\section*{Twist and winding-number formulas for the superfluid fraction}

A phase twist imposed across a periodic box of bosons changes the free energy, and the size of that change defines the superfluid fraction. We show that the change is fixed by the statistics of an integer: the net number of times the particle paths wind around the box in imaginary time. At each stop marked \textbf{Predict}, work out an answer before reading on.

\subsection*{1. Premises}

Take $N$ identical bosons in a single internal state on a hypercubic lattice in $d$ dimensions, with spacing $a$ and $M\ge 3$ sites along each axis. The box has side $L=Ma$, its opposite faces are joined, and the number density is $n=N/L^d$. The system is in the canonical ensemble at temperature $T>0$, with $\beta=1/(k_BT)$. Its Bose--Hubbard Hamiltonian is $H=K+V$, where
\begin{equation}
K=-t\sum_{\alpha=1}^{d}(S_\alpha+S_\alpha^\dagger),\qquad
V=\frac U2\sum_{\mathbf r}\nu_{\mathbf r}(\nu_{\mathbf r}-1),\qquad
S_\alpha=\sum_{\mathbf r}b^\dagger_{\mathbf r+a\mathbf e_\alpha}b_{\mathbf r}.
\label{eq:H}
\end{equation}
Here $b^\dagger_{\mathbf r}$ creates a boson on site $\mathbf r$, and $\nu_{\mathbf r}=b^\dagger_{\mathbf r}b_{\mathbf r}$ is the occupation of that site. The hopping energy $t$ is positive and the on-site interaction $U$ is real. The operator $S_\alpha$ moves one particle a step forward along axis $\alpha$. States of definite occupations form a basis of finite dimension $\Omega$, in which $V$ is diagonal and $S_\alpha$ has real, non-negative elements.

On a one-particle wave function, $S_x$ acts as $\psi(x)\to\psi(x-a)$. A plane wave therefore has the energy
\begin{equation}
\varepsilon(\mathbf k)=-2t\sum_\alpha\cos k_\alpha a
=-2dt+\frac{\hbar^2k^2}{2m^*}+O(k^4),\qquad
m^*=\frac{\hbar^2}{2ta^2}.
\label{eq:band}
\end{equation}
The band mass $m^*$ is the mass that enters all formulas below.

\subsection*{2. Twisting the boundary}

Require the many-body wave function to gain a phase $\theta$ when any one particle is carried once around the box along $x$:
\begin{equation}
\Psi(\dots,\mathbf r_j+L\mathbf e_x,\dots)=e^{i\theta}\,\Psi(\dots,\mathbf r_j,\dots).
\label{eq:twist}
\end{equation}
The other directions stay periodic.

\textbf{Predict.} A change of variables can make the wave function periodic again. In which term of the Hamiltonian does $\theta$ then appear?

\textbf{Answer.} Write $\Psi=\exp(i\theta\sum_jx_j/L)\,\Phi$. The exponential is symmetric in the particles and supplies the phase in \eqref{eq:twist}, so $\Phi$ is symmetric and periodic. The exponential commutes with $V$. In the hopping term, the value of $\Psi$ at $x_j\mp a$ carries an extra factor $e^{\mp i\theta/M}$ relative to its value at $x_j$. Thus $\Phi$ is governed by $H(\theta)=K(\theta)+V$, with
\begin{equation}
K(\theta)=-t\left(e^{-i\theta/M}S_x+e^{i\theta/M}S_x^\dagger\right)-t\sum_{\alpha\ne x}(S_\alpha+S_\alpha^\dagger).
\label{eq:K}
\end{equation}
Each forward hop along $x$ carries the phase $e^{-i\theta/M}$, and each backward hop carries its conjugate. In the one-particle energy \eqref{eq:band}, $k_xa$ is replaced by $k_xa+\theta/M$, where $k_xa$ is a multiple of $2\pi/M$.

Define the partition function and free energy by
\begin{equation}
Z(\theta)=\mathrm{Tr}\,e^{-\beta H(\theta)},\qquad F(\theta)=-\beta^{-1}\ln Z(\theta).
\label{eq:Z}
\end{equation}

\textbf{Predict.} Can $F$ contain a term linear in $\theta$? Can it grow as $\theta^2$ for all $\theta$?

\textbf{Answer.} It can do neither. In the occupation basis $H(-\theta)$ is the complex conjugate of the Hermitian matrix $H(\theta)$, so the two have the same eigenvalues and $F$ is even. The condition \eqref{eq:twist} is unchanged by $\theta\to\theta+2\pi$, so $F$ has period $2\pi$. Since $H(\theta)$ is a finite matrix with analytic entries and $Z>0$ for real $\theta$, the free energy has a Taylor series at $\theta=0$, and this series contains even powers alone.

\subsection*{3. The twist formula}

To set the scale of the free-energy cost, consider $N$ non-interacting particles that all occupy the state $\mathbf k=0$. The twist raises their energy by
\begin{equation}
2Nt\left(1-\cos\frac{\theta}{M}\right)=\frac12Nm^*v^2+O(\theta^4),\qquad v=\frac{\hbar\theta}{m^*L}.
\label{eq:ref}
\end{equation}
To first order in $\theta$, the velocity $v$ equals their group velocity $\hbar^{-1}\partial\varepsilon/\partial k_x$. In this reference state, then, the twist sets every particle into motion.

For the interacting system at temperature $T$, we \emph{define} the superfluid density $n_s$ as the number density that would have to move at velocity $v$ to account for the actual cost at order $\theta^2$.

\textbf{Predict.} With which power of $L$ does the cost scale at fixed $n_s$ and $\theta$?

\textbf{Answer.} The volume contributes $L^d$ and $v^2$ contributes $L^{-2}$. Inserting $v$ into $\frac12m^*n_sL^dv^2$ gives
\begin{equation}
F(\theta)-F(0)=\frac{\hbar^2n_sL^{d-2}}{2m^*}\,\theta^2+O(\theta^4).
\label{eq:cost}
\end{equation}
Differentiate twice, divide by $n=N/L^d$, and use $m^*L^2/\hbar^2=M^2/(2t)$. The superfluid fraction $f_s=n_s/n$ is
\begin{equation}
f_s=\frac{m^*L^2}{\hbar^2N}F''(0)=\frac{M^2}{2Nt}F''(0).
\label{eq:fs}
\end{equation}
This is the twist formula. It defines $f_s$ for a finite box; the bulk value is its limit for $L\to\infty$ at fixed $n$ and $T$, where that limit exists, with the derivative taken first.

The choice of $m^*$ gives $f_s=1$ for the reference state \eqref{eq:ref}. Writing the same cost \eqref{eq:cost} with the atomic mass $m$ would define a density smaller or larger by the factor $m/m^*$. If the lattice serves as a finite-difference grid for particles of mass $m$, then $t=\hbar^2/(2ma^2)$ and the two conventions coincide.

\subsection*{4. The partition function as a sum over paths}

We now expand $Z(\theta)$ in powers of the hopping. The operator $G(\tau)=e^{-\tau H}$ obeys $dG/d\tau=-(V+K)G$ with $G(0)=1$. Multiplying by $e^{\tau V}$ and integrating gives
\begin{equation}
G(\tau)=e^{-\tau V}+\int_0^\tau d\tau'\,e^{-(\tau-\tau')V}(-K)\,G(\tau').
\end{equation}
Substitute this equation into itself repeatedly, set $\tau=\beta$ and take the trace:
\begin{equation}
Z=\sum_{\ell=0}^\infty\;\int\limits_{0<\tau_1<\dots<\tau_\ell<\beta}\!\!d\tau_1\cdots d\tau_\ell\;
\mathrm{Tr}\left[e^{-(\beta-\tau_\ell)V}(-K)\cdots(-K)\,e^{-\tau_1V}\right].
\label{eq:dyson}
\end{equation}
The ordered time region has volume $\beta^\ell/\ell!$. The term of order $\ell$ is therefore at most $\Omega e^{\beta\|V\|}(\beta\|K\|)^\ell/\ell!$ in magnitude, where the bars denote the operator norm, and the series converges absolutely at every $T>0$.

Insert the occupation basis between all factors, and split each $-K$ into its separate hops. A term of the resulting sum is a \emph{path} $C$: an initial set of occupations, followed by $\ell$ specified hops at the imaginary times $\tau_1,\dots,\tau_\ell$. The trace requires the final occupations to equal the initial ones, so the path is closed.

A hop from a site holding $\nu$ particles to a site holding $\nu'$ has the matrix element $t\sqrt{\nu(\nu'+1)}$ at $\theta=0$. Between hops the diagonal operator $V$ has a constant value. The weight of a path without twist is thus
\begin{equation}
w(C)=t^\ell\prod_{j=1}^{\ell}\sqrt{\nu_j(\nu_j'+1)}\;\exp\left[-\int_0^\beta V(\tau)\,d\tau\right]\ge0.
\label{eq:w}
\end{equation}
The sign follows from $t>0$ and from the positive square roots of the boson matrix elements. Hence $w(C)/Z(0)$ is a probability distribution over paths. Averages of path quantities, written $\langle\cdots\rangle$, refer to this untwisted distribution.

\textbf{Predict.} How does the twist change the weight of a given path? Do the hopping times or the value of $U$ matter for that change?

\textbf{Answer.} They do not. By \eqref{eq:K}, the twist attaches a fixed phase to each hop along $x$ and leaves all other factors as they were. If the path has $\ell_+$ forward and $\ell_-$ backward hops along $x$, then
\begin{equation}
Z(\theta)=\sum_Cw(C)\,e^{-i\theta(\ell_+-\ell_-)/M},
\label{eq:phase}
\end{equation}
where the sum over $C$ includes the time integrals.

\subsection*{5. The winding number}

\textbf{Predict.} Which values can $\ell_+-\ell_-$ take on a closed path? Count the particles that enter and leave one layer of sites.

\textbf{Answer.} Divide the lattice into $M$ layers perpendicular to $x$. Let $J_j$ be the number of hops from layer $j$ to layer $j+1$ minus the number in the opposite direction, with $j$ counted modulo $M$. Over the whole path the population of layer $j$ changes by $J_{j-1}-J_j$. Closure makes this change zero, so all $M$ integers $J_j$ are equal. Call their common value $W_x$. Each hop along $x$ crosses one of the $M$ gaps between layers, and adding over the gaps gives
\begin{equation}
\ell_+-\ell_-=MW_x,\qquad W_x\in\mathbb Z.
\label{eq:W}
\end{equation}
The winding number $W_x$ is the net number of particles that cross any plane perpendicular to $x$. Equivalently, $LW_x$ is the total displacement of all particles along $x$, added up hop by hop. Repeating the construction for each axis gives the integer winding vector $\mathbf W$.

\textbf{Predict.} Does $W_x=1$ require one particle to travel the whole length $L$?

\textbf{Answer.} No. Put one particle on each site of a row along $x$, and let each advance by one spacing. Every site loses one particle and gains one, so the path is closed, with $\ell_+=M$ and $W_x=1$. Because the bosons are identical, a cyclic exchange that encircles the box contributes to the winding.

Insert \eqref{eq:W} into \eqref{eq:phase}. The factor $M$ cancels, and the phase of a path is $e^{-i\theta W_x}$. Let $P(W)$ be the probability that $W_x=W$. Running a path backward in imaginary time reverses $\mathbf W$ and preserves the weight \eqref{eq:w}, because a hop and its reverse have the same matrix element. Hence $P(-W)=P(W)$, the sign of the exponent is immaterial, and
\begin{equation}
\frac{Z(\theta)}{Z(0)}=\left\langle e^{i\theta W_x}\right\rangle=\sum_{W=-\infty}^{\infty}P(W)\cos W\theta.
\label{eq:char}
\end{equation}
The ratio of partition functions is the characteristic function of the winding number. Its period $2\pi$, found in Section 2, reappears here as a consequence of $W_x$ being an integer.

\subsection*{6. The winding-number formula}

\textbf{Predict.} Which moment of $P(W)$ determines $n_s$, and where does the temperature enter the relation?

\textbf{Answer.} The second moment determines it, and a factor $\beta$ enters on passing from $\ln Z$ to $F$. All moments are finite, because $|W_x|\le\ell/M$ and the weight of paths with $\ell$ hops obeys the factorial bound below \eqref{eq:dyson}. We may therefore expand the cosine in \eqref{eq:char} term by term:
\begin{equation}
\frac{Z(\theta)}{Z(0)}=1-\frac{\theta^2}{2}\langle W_x^2\rangle+\frac{\theta^4}{24}\langle W_x^4\rangle+O(\theta^6).
\end{equation}
Using $-\ln(1-y)=y+y^2/2+O(y^3)$, we find
\begin{equation}
\beta[F(\theta)-F(0)]=\frac{\theta^2}{2}\langle W_x^2\rangle-\frac{\theta^4}{24}\left(\langle W_x^4\rangle-3\langle W_x^2\rangle^2\right)+O(\theta^6).
\label{eq:cum}
\end{equation}
Thus $F''(0)=\langle W_x^2\rangle/\beta$, and the fourth cumulant of the winding number gives the first correction to the quadratic law \eqref{eq:cost}. All axes have the same $M$ and $t$, so $\langle W_x^2\rangle=\langle\mathbf W^2\rangle/d$. Substitution into \eqref{eq:fs} gives the result:
\begin{equation}
\boxed{\;\frac{n_s}{n}=\frac{m^*L^2\langle\mathbf W^2\rangle}{d\,\hbar^2\beta N}=\frac{M^2\langle\mathbf W^2\rangle}{2d\,\beta tN}\;}
\label{eq:main}
\end{equation}
It holds under the premises used: bosons at fixed $N$ and $T>0$, a periodic box with equivalent axes, positive nearest-neighbour hopping, and an interaction diagonal in the occupations. No expansion in $U$ was made.

Solved for the winding, \eqref{eq:main} reads $\langle W_x^2\rangle=\hbar^2\beta n_sL^{d-2}/m^*$. If $n_s$ tends to a non-zero limit at fixed temperature, the mean square winding therefore tends to a constant for $d=2$ and grows in proportion to $L$ for $d=3$.

\subsection*{7. Bounds on the fraction}

\textbf{Predict.} Equation \eqref{eq:main} shows that $f_s\ge0$. What keeps $f_s$ from exceeding one?

\textbf{Answer.} The kinetic energy does. For two Hermitian matrices at the same temperature, the Gibbs--Bogoliubov inequality states that $F(\theta)\le F(0)+\langle H(\theta)-H(0)\rangle_0$, where the subscript denotes the thermal average with $H(0)$. From \eqref{eq:K},
\begin{equation}
H(\theta)-H(0)=t\left(1-\cos\frac\theta M\right)(S_x+S_x^\dagger)+it\sin\frac\theta M\,(S_x-S_x^\dagger).
\end{equation}
Both $e^{-\beta H(0)}$ and $S_x$ are real matrices, so $\langle S_x\rangle_0$ is real and the second term averages to zero. Compare the terms of order $\theta^2$ in the inequality, using \eqref{eq:fs} on the left. Since $S_x+S_x^\dagger$ is the sum of $2\cos k_xa$ over the $N$ particles, it cannot exceed $2N$. We obtain
\begin{equation}
0\le f_s\le\frac{\langle S_x+S_x^\dagger\rangle_0}{2N}\le1.
\label{eq:bound}
\end{equation}

\subsection*{8. A check with one particle}

For $N=1$ the interaction vanishes and the motions along different axes factorize. The transverse factors cancel in $Z(\theta)/Z(0)$, which leaves a ring of $M$ sites.

\textbf{Predict.} What is the total weight of the paths with given $\ell_+$ and $\ell_-$?

\textbf{Answer.} There are $M$ starting sites and $\ell!/(\ell_+!\,\ell_-!)$ orders of the hops. Each hop gives a factor $t$, and the time integrals give $\beta^\ell/\ell!$. The total is $M(\beta t)^{\ell_++\ell_-}/(\ell_+!\,\ell_-!)$. Summing it at fixed $\ell_+-\ell_-=MW$ produces the power series of the modified Bessel function, $MI_{MW}(2\beta t)$. The sum over energy levels must equal the sum over paths:
\begin{equation}
\sum_{j=0}^{M-1}\exp\left[2\beta t\cos\frac{2\pi j+\theta}{M}\right]=M\sum_{W}I_{MW}(2\beta t)\cos W\theta.
\label{eq:ring}
\end{equation}
This identity also follows from the generating function $e^{z\cos\phi}=\sum_sI_s(z)e^{is\phi}$, because the sum over $j$ removes every $s$ that is not a multiple of $M$.

For $M=3$, apply the twist formula to the left side and the winding formula to the right side:
\begin{equation}
f_s=\frac{e^{3\beta t}-1-3\beta t}{e^{3\beta t}+2}=\frac{9\sum_WW^2I_{3W}(2\beta t)}{2\beta t\sum_WI_{3W}(2\beta t)}.
\label{eq:one}
\end{equation}
As $T\to0$ the fraction tends to one, the value for the reference state \eqref{eq:ref}. For $\beta t\to0$ it vanishes as $\frac32(\beta t)^2$: a winding path needs at least three hops, and \eqref{eq:main} divides their weight by one power of $\beta t$.

\subsection*{9. Numerical illustration: two rubidium-87 atoms in a cubic lattice}

Take $N=2$ atoms of $^{87}$Rb, of mass $m=86.91$ amu, in a periodic cubic lattice with $d=3$, $M=3$ and $a=532$ nm, at $T=2$ nK. We assume the model parameters $t/h=50$ Hz and $U/h=400$ Hz, where $h=2\pi\hbar$; the results belong to this finite model. Then $\beta t=1.20$, $L=1596$ nm and $m^*/m=4.11$.

Write the wave vectors of the atoms, in units of $1/a$, as $\mathbf p+\mathbf q$ and $\mathbf p-\mathbf q$, with each component of $\mathbf p$ and $\mathbf q$ in $\{0,\pm2\pi/3\}$. Because 2 is invertible modulo 3, every ordered pair of wave vectors occurs once. Adding the two one-particle energies gives $-4t\sum_\alpha c_\alpha\cos q_\alpha$, with $c_x=\cos(p_x+\theta/3)$, $c_y=\cos p_y$ and $c_z=\cos p_z$.

The interaction is $U$ when the atoms share a site. It conserves $\mathbf p$ and has the element $U/27$ between any two values of $\mathbf q$, so it equals $U$ times the projector on their uniform superposition. Along one axis, the three values of $q_\alpha$ combine into two even states, with $\cos q_\alpha=1$ and $-1/2$, and one odd state, with $\cos q_\alpha=-1/2$. The uniform superposition has the components $(1,\sqrt2)/\sqrt3$ in the even states and none in the odd state.

\textbf{Predict.} How many boson states belong to each $\mathbf p$, and which of them can be affected by $U$?

\textbf{Answer.} Exchanging the atoms reverses $\mathbf q$, so a boson state must be even under this reversal. Eight states are even along all three axes. Six more are odd along two axes and even along the third, and the projector annihilates these. The count, $27\times14=378$, equals the number of ways to place two bosons on 27 sites. In the block of eight states the Hamiltonian is
\begin{equation}
H_{\mathbf p}=-4t\sum_\alpha c_\alpha D_\alpha+U\,Q\otimes Q\otimes Q,\quad
D=\begin{pmatrix}1&0\\0&-\frac12\end{pmatrix},\quad
Q=\frac13\begin{pmatrix}1&\sqrt2\\\sqrt2&2\end{pmatrix},
\end{equation}
where $D_\alpha$ acts as $D$ on axis $\alpha$ and as the identity on the others. Adding the six remaining states gives
\begin{equation}
Z(\theta)=\sum_{\mathbf p}\Big[\mathrm{Tr}\,e^{-\beta H_{\mathbf p}}+\sum_\alpha\left(e^{4\beta tc_\alpha}+e^{-2\beta tc_\alpha}\right)\prod_{\gamma\ne\alpha}e^{-2\beta tc_\gamma}\Big],
\label{eq:two}
\end{equation}
which we evaluate by diagonalizing the blocks numerically.

\emph{Twist route.} At $\theta=0.01$, equation \eqref{eq:two} gives $[F(\theta)-F(0)]/(h\theta^2)=10.03$ Hz. Identifying the cost with the quadratic term of \eqref{eq:cost} yields $n_s/n=0.9023$.

\emph{Winding route.} Evaluate \eqref{eq:two} at the eight angles $\theta_j=\pi j/4$. The discrete Fourier inversion of \eqref{eq:char} gives the folded probabilities
\begin{equation}
\tilde P(W)=\frac18\sum_{j=0}^{7}\frac{Z(\theta_j)}{Z(0)}\cos W\theta_j=\sum_{s=-\infty}^{\infty}P(W+8s).
\end{equation}
Their values are as follows.
\begin{center}
\begin{tabular}{c|ccccc}
$W$ & $0$ & $\pm1$ & $\pm2$ & $\pm3$ & $4$\\ \hline
$\tilde P(W)$ & 0.604545 & 0.183940 & 0.013494 & 0.000291 & 0.000005
\end{tabular}
\end{center}
Taking the second moment over $W=-3,\dots,4$ as the estimate of $\langle W_x^2\rangle$ gives 0.4812, so that $\langle\mathbf W^2\rangle=1.4435$. Equation \eqref{eq:main} then yields $n_s/n=0.9023$. The two routes agree to within one part in ten thousand.

To evaluate the bound \eqref{eq:bound}, multiply the hopping along $x$, and hence $c_x$, by a factor $\lambda$. Then $\langle S_x+S_x^\dagger\rangle_0=(\beta t)^{-1}\partial\ln Z/\partial\lambda$ at $\lambda=1$. The upper bound is 0.952, and the computed fraction lies below it.

\textbf{Predict.} Does the quadratic law, with this $n_s$, give the cost of the twist $\theta=\pi$?

\textbf{Answer.} It gives 98.9 Hz for the cost divided by $h$, whereas \eqref{eq:two} gives the smaller value 55.6 Hz. By \eqref{eq:char}, the cost at $\theta=\pi$ is set by the probability of even winding minus that of odd winding, here 0.263. The superfluid fraction is set by the mean square winding, and for this model it is $n_s/n=0.902$.

The cost $[F(\theta)-F(0)]/h$ from \eqref{eq:two} is plotted against the twist at $T=2$ nK, $t/h=50$ Hz and $U/h=400$ Hz, together with the quadratic law \eqref{eq:cost} and the expansion \eqref{eq:cum} through order $\theta^4$. The three curves agree at small twist, and the fourth cumulant of the winding number accounts for much of the initial departure from the parabola. Neither approximation reproduces the maximum at $\theta=\pi$, about which the exact cost is symmetric because $F$ is even and has period $2\pi$.

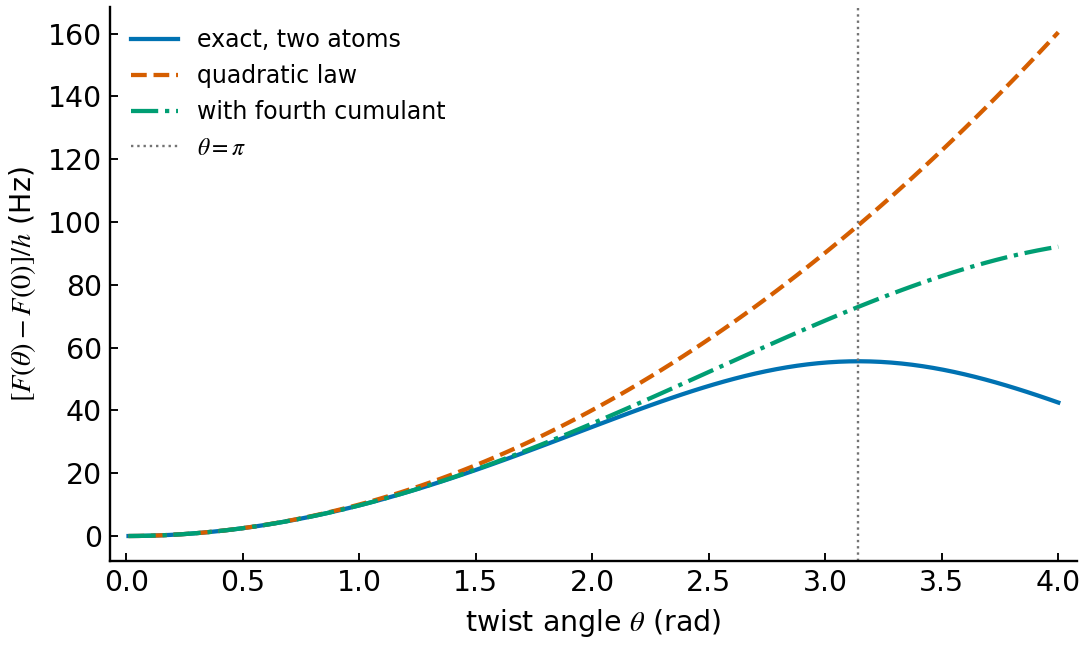

